Matched inlet flow for a rotating-disc reactor

A spinning disc throws gas outward and replaces it by drawing gas down along its axis. The matched inlet flow equals this intake.

General statement

Take steady, laminar, axisymmetric flow of an isothermal gas of constant density and kinematic viscosity ν. The disc, at z = 0, has radius R and angular velocity ω and is treated as part of an infinite one. Distant gas does not rotate, and the pressure is independent of the radial coordinate r.

With ζ = z√(ω/ν), write the radial, azimuthal and axial velocities as rωF(ζ), rωG(ζ) and √(νω)H(ζ). Continuity and the Navier–Stokes equations become

H′ = −2F,
F″ = F² − G² + HF′,
G″ = 2FG + HG′.

The wall conditions are F = H = 0 and G = 1. Far away F, G → 0 and H → −c, a pure number because the problem contains no parameter. The intake is therefore

Q = cπR²√(νω).

Two-mode model

Far away the momentum equations reduce to F″ = −cF′ and G″ = −cG′, so both functions decay as x = exp(−cζ). Expand in modes n = 1, …, N:

F = c²Σfₙxⁿ,  G = c²Σgₙxⁿ,  H = −c + 2cΣfₙxⁿ/n.

This satisfies continuity. One mode pumps nothing, since F(0) = 0 forces f₁ = 0, so take N = 2.

In the momentum equations the terms in x cancel. The terms in x² give

2f₂ = −(f₁² + g₁²),  g₂ = 0.

The wall conditions read

f₁ + f₂ = 0,  2f₁ + f₂ = 1,  c²g₁ = 1.

Hence f₁ = 1, f₂ = −1, g₁ = 1 and c = 1:

F = x − x²,  G = x,  H = −(1 − x)²,  Q = πR²√(νω).

The momentum equations are left with residuals (right side minus left) of 3x³ − x⁴ and −x³.

Comparison with more modes

For larger N, keep the wall conditions and make both residuals, divided by x², vanish at x = sin²[πj/(2N − 3)], j = 0, …, N − 2. For N = 2 this is the model above. Newton's method, started from that model, gives c = 0.8845 for six modes and c = 0.8845 for eight. Thus

Q = 0.8845 πR²√(νω).

The two-mode model has the same dependence on R, ν and ω, with a prefactor 13% higher.

Compared with the eight-mode solution, the two-mode model has a higher peak in the radial velocity F and a faster decay of the azimuthal velocity G, as the profiles against the scaled height ζ show. By continuity the downward velocity −H is twice the area under F up to that height. It levels off at 1 for two modes and at c = 0.8845 for eight, and this gap is the difference in intake.

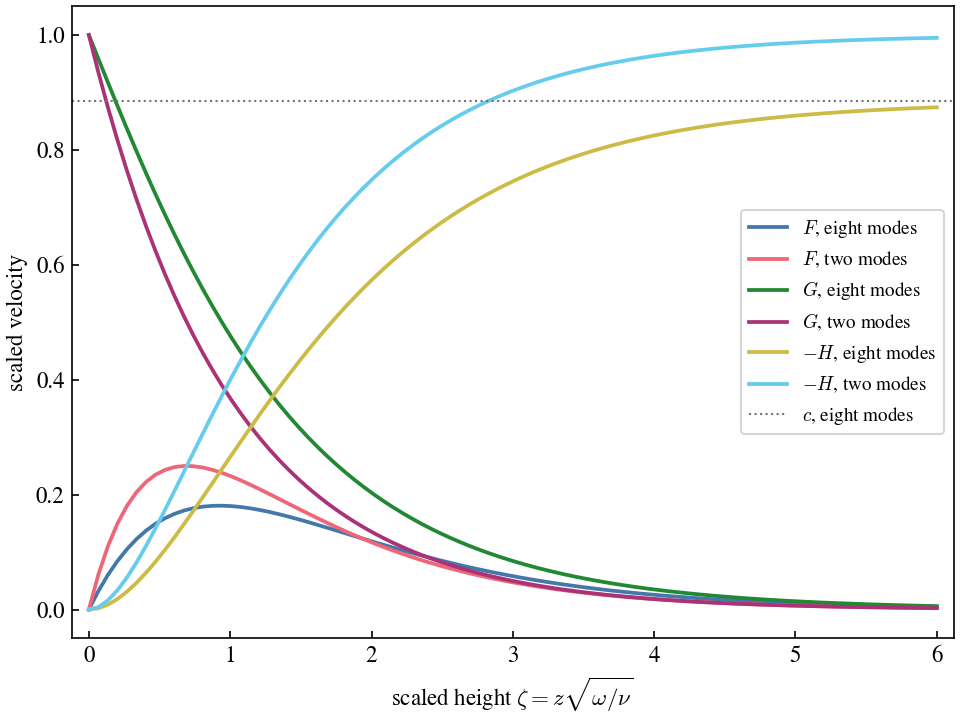

An undersupplied disc

Let a uniform inlet of radius R, far above the pumped layer, be the sole gas source, supplying Qᵢₙ. Assume the layer keeps its intake Q, which it expels at the rim. If Qᵢₙ < Q, mass conservation in the cylinder between disc and inlet requires a net inflow Q − Qᵢₙ through the side, above the layer. Gas outside the cylinder has already passed through it, so this inflow is recirculated gas. It vanishes at the matched inlet speed c√(νω).

Numbers for InGaN growth

Take an ideal N₂/NH₃ mixture (molecular masses 28 and 17 amu, NH₃ mole fraction 0.5) at 400 mbar and 1000 K, with R = 10 cm and 300 rpm. An assumed model viscosity of 4.0 × 10⁻⁵ Pa s gives ν = 3.70 cm²/s. Standard flows refer to 273.15 K and 1 atm.

Two modes: inlet speed 10.8 cm/s, flow 21.9 standard L/min.
Eight modes: inlet speed 9.53 cm/s, flow 19.4 standard L/min.

With the eight-mode intake, an inlet supplying 15 standard L/min leaves 4.4 standard L/min, or 23% of the intake, to be drawn from the side.